Pressure exponents of the diffusive transport rate

Result

Let a gas B carry a solid A by the reaction

i A(s) + k B(g) = j C(g)

from a source (index 2) to a sink (index 1), with equilibrium constants K₂ > K₁. At fixed temperatures the transport rate varies with total pressure P as

P^(k/j − 1) when C is dilute at both ends,
P^(j/k − 1) when B is nearly all consumed at both ends.

For j = k both exponents are zero, and the rate is independent of P at every degree of conversion.

Premises

The gases are ideal and consist of B and C alone. A has unit activity, and each end is at equilibrium. P is uniform. Transport is steady and one-dimensional over a length L, by diffusion and the net flow that the reaction imposes; thermal diffusion is left out. The diffusivity is D = D°P°/P, with P° the standard pressure. D° and the gas density are evaluated at one mean temperature T. J is the molar flux of A, positive from source to sink.

Dimensional analysis

The scale of the flux is G = DP/(RTL) = D°P°/(RTL), which does not contain P. It varies as 1/L at every L. With x the mole fraction of C, the partial pressures are xP and (1 − x)P, so the mass-action law reads

x^j/(1 − x)^k = κ, κ = K(P/P°)^(k−j).

Thus J/G depends on κ₁, κ₂ and the stoichiometric numbers, and P enters through κ alone.

The flux law

Let z run from source to sink. In the steady state the fluxes obey J_B = −(k/j)J_C, and J = (i/j)J_C. The flux of C is

J_C = −(DP/RT) dx/dz + x(J_B + J_C).

Collecting J_C and integrating over L gives

J = iG ∫ dx/[j − (j − k)x], from x₁ to x₂,

which is [iG/(j − k)] ln{[j − (j − k)x₁]/[j − (j − k)x₂]} for j ≠ k, and (i/j)G(x₂ − x₁) for j = k.

Small κ: C dilute

Put ε = κ^(1/j). Then x = ε(1 − x)^(k/j) = ε − (k/j)ε² + …, and expansion of the integral gives

J = (iG/j)(ε₂ − ε₁)[1 + b(ε₁ + ε₂) + …], b = (j − 3k)/(2j).

Since ε ∝ P^(k/j − 1), the first exponent follows. With its leading correction the local exponent is

d ln J/d ln P = (k/j − 1)[1 + b(ε₁ + ε₂) + …].

Large κ: B nearly consumed

Put y = 1 − x and δ = κ^(−1/k). Then y = δ − (j/k)δ² + …, and

J = (iG/k)(δ₁ − δ₂)[1 + b′(δ₁ + δ₂) + …], b′ = (k − 3j)/(2k).

Since δ ∝ P^(j/k − 1), the second exponent follows, and the local exponent is (j/k − 1)[1 + b′(δ₁ + δ₂) + …].

Crossover in pressure

For a small difference in ln K, the mass-action law and the flux law give

dJ/d ln K = iG x(1 − x)/[j − (j − k)x]².

Its derivative with respect to x has the sign of j − (j + k)x. The maximum is therefore at x = j/(j + k), with height iG/(4jk). For j ≠ k this point lies at

P* = P°(j + k)[j^j/(k^k K)]^(1/(k−j)).

The rate rises with P below P* and falls above it. For j = 2, k = 1 the exponent goes from +1 to −1/2, and P* = (3/4)K P°.

The plot below shows dJ/d ln K in units of iG against P/(K P°) for j = 2, k = 1 at fixed K and G, with the two limiting power laws drawn up to their intersection. The full curve follows the exponents +1 and −1/2 far from P* and passes between them through a broad maximum. At P* itself the limiting law is too high by a factor of 2.3.

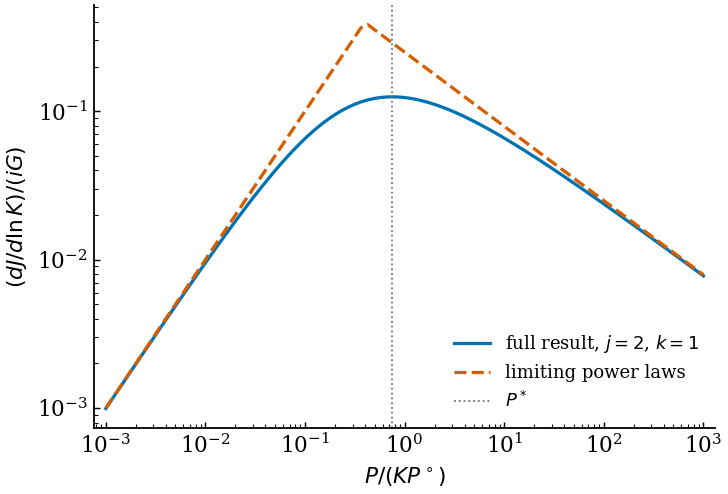

Tungsten trioxide with water vapour

Take the reaction WO₃(s) + H₂O(g) = WO₂(OH)₂(g) as the model, so i = j = k = 1. Then x = K/(1 + K), and

J = G(K₂ − K₁)/[(1 + K₁)(1 + K₂)].

P has cancelled. The crossover is now in K, at K = 1.

The remaining parameter is the driving force. Let h = ½ ln(K₂/K₁) and c = cosh(½ ln K₁K₂). Then

J/G = sinh h/(cosh h + c).

At fixed c:

small h: J/G = [h/(1 + c)][1 + h²(c − 2)/(6(1 + c)) + …]
large h: J/G = 1 − 2c e^(−h) + …
half of the limiting flux: h = ln[c + √(c² + 3)].

Numbers

The source is at 1400 K, the sink at 1300 K, and L = 10 cm. The model has an assumed reaction enthalpy of 180 kJ/mol, an assumed reaction entropy of 50 J/(mol K), both constant, and an assumed D° of 2 cm²/s at P° = 100 kPa and the mean temperature of 1350 K.

With K = exp(ΔS/R − ΔH/RT), K₂ = 7.87 × 10⁻⁵ and K₁ = 2.40 × 10⁻⁵: C is dilute. K₂ would have to grow by a factor of 1.27 × 10⁴ to reach the crossover. The driving force is h = 0.595, against 10.0 for half of the limiting flux.

At P = 10 kPa, D is 20 cm²/s and the partial pressure of C differs by 0.547 Pa between the ends. At 100 kPa the values are 2 cm²/s and 5.47 Pa. The product is the same, and both pressures give J = 9.75 × 10⁻⁷ mol/(m² s).